# Filling time of a periodic grating with local flow

I want the time a stamp with long parallel lines needs to fill its cavities with a polymer film. One period of the stamp has a line of width $w$ and a cavity of width $g$ and depth $d$. The film starts with uniform thickness $h_0$, and the line faces touch it at $t=0$. I write $h(t)$ for the thickness under the lines and $h_f$ for its value when the cavities are full.

These premises hold throughout my notes:

- The stamp and substrate are rigid, and their faces stay parallel.
- The polymer is an incompressible Newtonian liquid of constant viscosity $\eta$. It does not slip on the substrate or on the line faces, and inertia is left out.
- The flow is local: all periods behave alike, and the middle of each line and of each cavity is a symmetry plane that no polymer crosses.
- The cavities are open. Their gas stays at the ambient pressure, which I take as the zero of pressure. Surface tension and the drag on the cavity side walls are left out.
- The nominal pressure $p$ is the constant applied force divided by the whole stamp area, lines and cavities together. The line faces carry all of it until the cavities are full.

All forces and volumes below are per unit length along the lines.

## Problem 1. Where does the stamp stop?

Find $h_f$ from the volume of polymer in one period. Then express the filled fraction $\varphi$ of a cavity through the current thickness $h$.

### Solution

No polymer crosses the symmetry planes, so the volume in one period is conserved. At the start it is $h_0(w+g)$. When the cavity is full, a layer of thickness $h_f$ covers the whole period and a block of cross-section $gd$ sits on top of it. Hence

$$h_0(w+g)=h_f(w+g)+gd,$$

$$h_f=h_0-\frac{gd}{w+g}.$$

I need $h_f>0$. This requires $h_0>gd/(w+g)$: the film must hold more polymer than the cavities take up.

At an intermediate time the line has pushed out the volume $w(h_0-h)$. Spread over the cavity width, this raises the mean surface height there to

$$s=h_0+\frac{w}{g}(h_0-h).$$

The cavity opening lies at height $h$, because it moves down with the stamp. The polymer inside the cavity therefore has the mean height

$$s-h=(h_0-h)\frac{w+g}{g}.$$

Division by $d$ gives the filled fraction:

$$\varphi=\frac{(h_0-h)(w+g)}{gd}=\frac{h_0-h}{h_0-h_f}.$$

The fraction is linear in the stamp travel. It is zero at $h=h_0$ and one at $h=h_f$. I used the mean height, so the shape of the free surface does not enter this balance.

## Problem 2. What pressure drives the polymer out from under a line?

Let the stamp descend with speed $V=-dh/dt>0$. Put $x=0$ at the middle of a line and let $z$ run from the substrate at $z=0$ to the line face at $z=h$. Find the velocity and the pressure under the line in the thin-gap approximation, with zero pressure at both line edges.

### Solution

I first find the flux from volume conservation. Between the symmetry plane $x=0$ and a position $x>0$, the descending face displaces the volume $Vx$ per unit time. It has to leave through the cross-section at $x$, so

$$q(x)=\int_0^h u\,dz=Vx.$$

The same formula holds for $x<0$, where the flux points the other way.

In the thin-gap approximation the pressure $P$ depends on $x$ alone, and the horizontal force balance is

$$\eta\frac{\partial^2u}{\partial z^2}=\frac{dP}{dx}.$$

With $u=0$ at $z=0$ and $z=h$, two integrations give

$$u=-\frac{1}{2\eta}\frac{dP}{dx}\,z(h-z).$$

Since $\int_0^h z(h-z)\,dz=h^3/6$, the flux is

$$q=-\frac{h^3}{12\eta}\frac{dP}{dx}.$$

Equating this to $Vx$ yields the pressure gradient and the velocity:

$$\frac{dP}{dx}=-\frac{12\eta Vx}{h^3},\qquad u=\frac{6Vx\,z(h-z)}{h^3}.$$

I integrate the gradient from the edge, where $P(\pm w/2)=0$:

$$P(x)=\frac{6\eta V}{h^3}\left(\frac{w^2}{4}-x^2\right).$$

The pressure is a parabola with its top at the middle of the line. At fixed $V$ it grows as $1/h^3$ while the gap closes.

## Problem 3. How fast does the stamp descend?

Find the force that the polymer exerts on one line, and from it the speed $V$ at nominal pressure $p$. Check the force by an energy balance. Then rewrite the pressure profile in terms of $p$.

### Solution

The force is the integral of the pressure over the line face. The bracket contributes

$$\int_{-w/2}^{w/2}\left(\frac{w^2}{4}-x^2\right)dx=\frac{w^3}{4}-\frac{w^3}{12}=\frac{w^3}{6},$$

so the force is

$$F=\frac{\eta Vw^3}{h^3}.$$

For the energy check I compute the viscous dissipation from the velocity. In the thin-gap approximation it comes from the shear rate

$$\frac{\partial u}{\partial z}=\frac{6Vx(h-2z)}{h^3}.$$

With $\int_0^h(h-2z)^2dz=h^3/3$ and $\int_{-w/2}^{w/2}x^2dx=w^3/12$, the dissipated power is

$$\eta\,\frac{36V^2}{h^6}\cdot\frac{h^3}{3}\cdot\frac{w^3}{12}=\frac{\eta V^2w^3}{h^3}=FV.$$

This equals the power delivered by the stamp, so the factor in $F$ is confirmed by a second route.

Now the load. The applied force on one period is $p(w+g)$, and the line carries it alone. Setting $F=p(w+g)$ gives

$$V=-\frac{dh}{dt}=\frac{p(w+g)}{\eta w^3}\,h^3.$$

The mean pressure under the line is $p(w+g)/w$, which exceeds $p$ because the cavity carries nothing. Inserting $V$ into the parabola of Problem 2 removes both $h$ and $\eta$:

$$P(x)=\frac{3p(w+g)}{2w}\left(1-\frac{4x^2}{w^2}\right).$$

At constant load the profile is therefore fixed in time. Its peak is $3/2$ of the mean pressure under the line. The descent slows down because the same pressure drives less polymer through a thinner gap.

The largest shear rate sits at the line edge on either wall:

$$\dot\gamma_{\max}=\frac{3Vw}{h^2}=\frac{3p(w+g)h}{\eta w^2}.$$

It is proportional to $h$, so its largest value during filling occurs at the start. I keep this formula to state the range of shear rates over which I take $\eta$ as constant.

## Problem 4. How long does filling take?

Integrate the descent from $h_0$ to $h_f$. Find the thickness history and the share of the time spent on the first half of the cavity volume. Then determine how the filling time responds to the film thickness and to a shallow cavity.

### Solution

I separate the variables in the equation for $dh/dt$:

$$dt=-\frac{\eta w^3}{p(w+g)}\frac{dh}{h^3}.$$

Integration from $h_0$ at time zero to $h$ at time $t$ gives

$$t(h)=\frac{\eta w^3}{2p(w+g)}\left(\frac{1}{h^2}-\frac{1}{h_0^2}\right),$$

or, solved for the thickness,

$$h(t)=\left[\frac{1}{h_0^2}+\frac{2p(w+g)t}{\eta w^3}\right]^{-1/2}.$$

Filling ends at $h=h_f$. The filling time is

$$\boxed{t_f=\frac{\eta w^3}{2p(w+g)}\left(\frac{1}{h_f^2}-\frac{1}{h_0^2}\right),\qquad h_f=h_0-\frac{gd}{w+g}>0.}$$

**First half of the volume.** By Problem 1, the cavity is half full at $h=(h_0+h_f)/2$. With $r=h_f/h_0$ the share of the time used up to that point is

$$\frac{t_{1/2}}{t_f}=\frac{4/(1+r)^2-1}{1/r^2-1}=\frac{r^2(3+r)}{(1+r)^3}.$$

Its derivative with respect to $r$ is $6r/(1+r)^4$, which is positive. The share thus rises from 0 at $r\to0$ to $1/2$ at $r\to1$. For every $r$ between these limits, the first half of the volume takes less time than the second.

**Film thickness.** At fixed $w$, $g$, $d$, $p$ and $\eta$, a change of $h_0$ shifts $h_f$ by the same amount. Therefore

$$\frac{dt_f}{dh_0}=\frac{\eta w^3}{p(w+g)}\left(\frac{1}{h_0^3}-\frac{1}{h_f^3}\right)<0,$$

since $h_f<h_0$. A thinner film leaves a thinner residual layer and takes longer to fill the same cavities. As $h_f\to0$ the filling time diverges as $1/h_f^2$.

**Shallow cavity.** For $d\to0$ I expand $1/h_f^2$ to first order in $gd/(w+g)$:

$$t_f\to\frac{\eta w^3gd}{p(w+g)^2h_0^3}.$$

This is the displaced volume divided by the initial flow rate, because $wV(h_0)$ is the rate at which one line delivers polymer and $wgd/(w+g)$ is the volume it must deliver.

**Equal lines and spaces.** For $w=g$ the result becomes

$$t_f=\frac{\eta w^2}{4p}\left(\frac{1}{h_f^2}-\frac{1}{h_0^2}\right),\qquad h_f=h_0-\frac d2.$$

At fixed heights, pressure and viscosity, halving both widths cuts the filling time to a quarter.

## Problem 5. How much hangs on the edge condition?

The thin-gap approximation let me set $P=0$ at the line edge. Find a flow under the line that satisfies the full equations of slow viscous flow. Replace the edge condition by the requirement that the horizontal normal stress, averaged over the gap height, vanishes at the edge. Compute the filling time under this second condition.

### Solution

I take the velocity of Problem 2 and add the vertical component that incompressibility demands. Define

$$f(z)=\frac{3hz^2-2z^3}{h^3},\qquad f'(z)=\frac{6z(h-z)}{h^3}.$$

Then $u_x=Vxf'$ and $u_z=-Vf$. The divergence is zero. Both components vanish at $z=0$; at $z=h$ the horizontal one vanishes and the vertical one equals $-V$.

The equations of slow flow are $\nabla P=\eta\nabla^2\mathbf u$. With $f'''=-12/h^3$ they read

$$\frac{\partial P}{\partial x}=-\frac{12\eta Vx}{h^3},\qquad \frac{\partial P}{\partial z}=-\eta Vf''.$$

Both are satisfied by

$$P=-\eta V\left(\frac{6x^2}{h^3}+f'\right)+C.$$

So this velocity field solves the full equations at any ratio $h/w$, and the constant $C$ is what the edge condition must supply.

The horizontal normal stress, positive in tension, is

$$\sigma_{xx}=-P+2\eta\frac{\partial u_x}{\partial x}=\eta V\left(\frac{6x^2}{h^3}+3f'\right)-C.$$

The average of $f'$ over the gap is $1/h$, because $f$ rises from 0 to 1. Setting the average of $\sigma_{xx}$ at $x=w/2$ to zero gives

$$C=\eta V\left(\frac{3w^2}{2h^3}+\frac3h\right).$$

On the line face $f'(h)=0$, so the viscous part of the vertical normal stress vanishes there and the load is the integral of $P$ alone:

$$F=\eta V\left(\frac{w^3}{h^3}+\frac{3w}{h}\right).$$

The first term is the force of Problem 3. The second is smaller by the factor $3h^2/w^2$. I set $F=p(w+g)$ again and integrate from $h_0$ to $h_f$:

$$t_f^{\,*}=t_f+\frac{3\eta w}{p(w+g)}\ln\frac{h_0}{h_f}.$$

The relative increase is

$$\frac{t_f^{\,*}-t_f}{t_f}=\frac{6\ln(h_0/h_f)}{w^2\left(1/h_f^2-1/h_0^2\right)}.$$

It contains neither viscosity nor pressure. If all heights shrink in proportion at fixed $w$, it falls as the square of the heights. The number compares two edge conditions; the flow inside the cavity is solved in neither.

## Problem 6. Lines and spaces of 100 nm in PMMA

A stamp has lines and spaces of 100 nm each, with cavities 40 nm deep. It is pressed into a PMMA film 30 nm thick at a nominal pressure of 5 MPa. I model the softened PMMA as a Newtonian liquid with an assumed viscosity of 10 kPa s. The times below are results of this model.

1. Find the residual thickness, the filling time and the course of the filling.
2. Find the pressure under the lines and the largest shear rate.
3. Find the change caused by the second edge condition.
4. Repeat the filling time for a film of 25 nm.
5. Find the nominal pressure that fills the original film in 20 ms.

### Solution

**1. Residual layer and time.** Equal widths put half the cavity depth into the volume balance, so

$$h_f=h_0-\frac d2.$$

This gives a residual layer of 10 nm. It is positive, so the film can fill the cavities. The boxed result of Problem 4 then gives a filling time of **44.4 ms**.

For the course of the filling I take $h=h_0-\varphi(h_0-h_f)$ from Problem 1 and insert it into $t(h)$ and $V(h)$:

| Filled fraction $\varphi$ | $h$ (nm) | $t$ (ms) | $V$ (nm/ms) |
|---|---|---|---|
| 0 | 30 | 0 | 2.70 |
| 1/4 | 25 | 2.44 | 1.56 |
| 1/2 | 20 | 6.94 | 0.800 |
| 3/4 | 15 | 16.7 | 0.338 |
| 1 | 10 | 44.4 | 0.100 |

The first half of the cavity volume takes 15.6 percent of the filling time. The last quarter takes 62.5 percent. A press time cut to the half-filled stage would leave most of the required time still to run.

**2. Pressure and shear rate.** The lines cover half the area, so the mean pressure under them is twice the nominal one, 10 MPa. The peak at the middle of each line is 15 MPa. The largest shear rate occurs at the start, at the line edges, and equals 900 s$^{-1}$. The assumed constant viscosity is thus a premise for shear rates from zero up to this value.

**3. Edge condition.** The logarithmic term of Problem 5 adds 3.30 ms. The filling time becomes 47.7 ms, an increase of 7.42 percent. This percentage follows from the heights and the line width, so another choice of viscosity leaves it unchanged.

**4. Thinner film.** A film of 25 nm leaves a residual layer of 5 nm under the same stamp. Its filling time is 192 ms, which is 4.32 times the value for the original film. The thinner residual layer is paid for with a longer press time, as the negative sign of $dt_f/dh_0$ requires.

The initial film thickness $h_0$ is varied in the plot, which shows the filling time $t_f$ for three cavity depths $d$, with lines and spaces of 100 nm, a nominal pressure of 5 MPa and a viscosity of 10 kPa s held fixed. Every curve falls as the film gets thicker, and at each thickness the deepest cavity takes the longest to fill. Its curve is also the steepest at the thin end, where the residual layer comes close to zero.

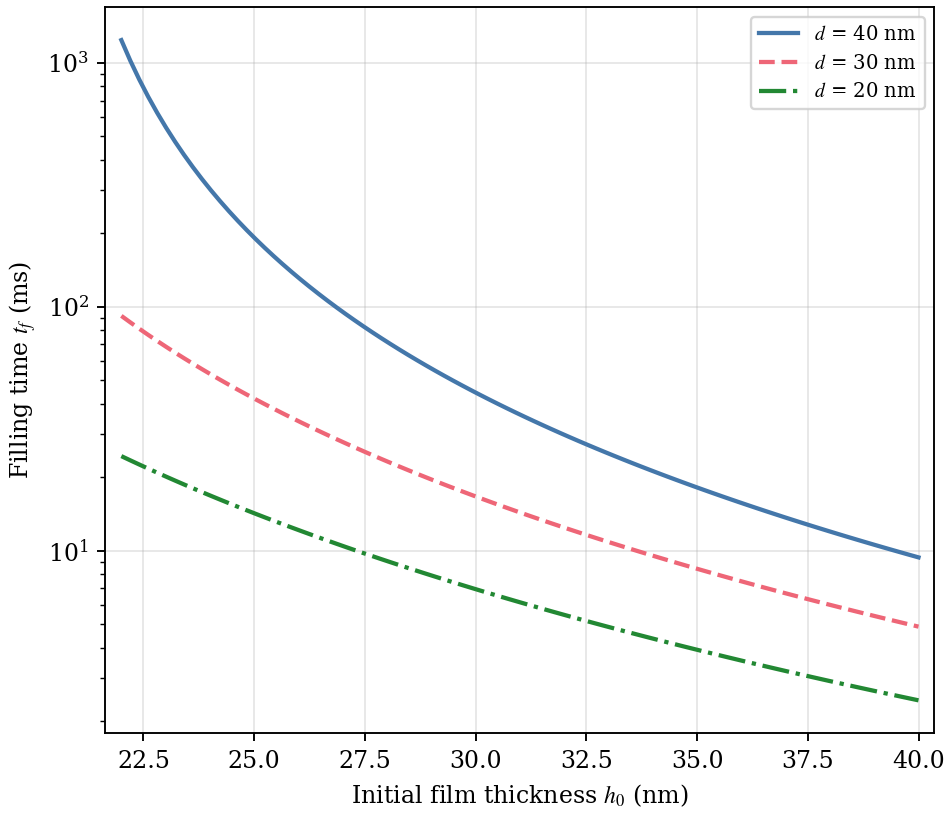

**5. Pressure for a set time.** At fixed geometry and viscosity, $t_f$ is proportional to $1/p$. The pressure that fills the original film in a time $t_s$ is therefore

$$p_s=p\,\frac{t_f}{t_s}.$$

For 20 ms this is 11.1 MPa. The residual layer stays at 10 nm, because the volume balance contains no pressure.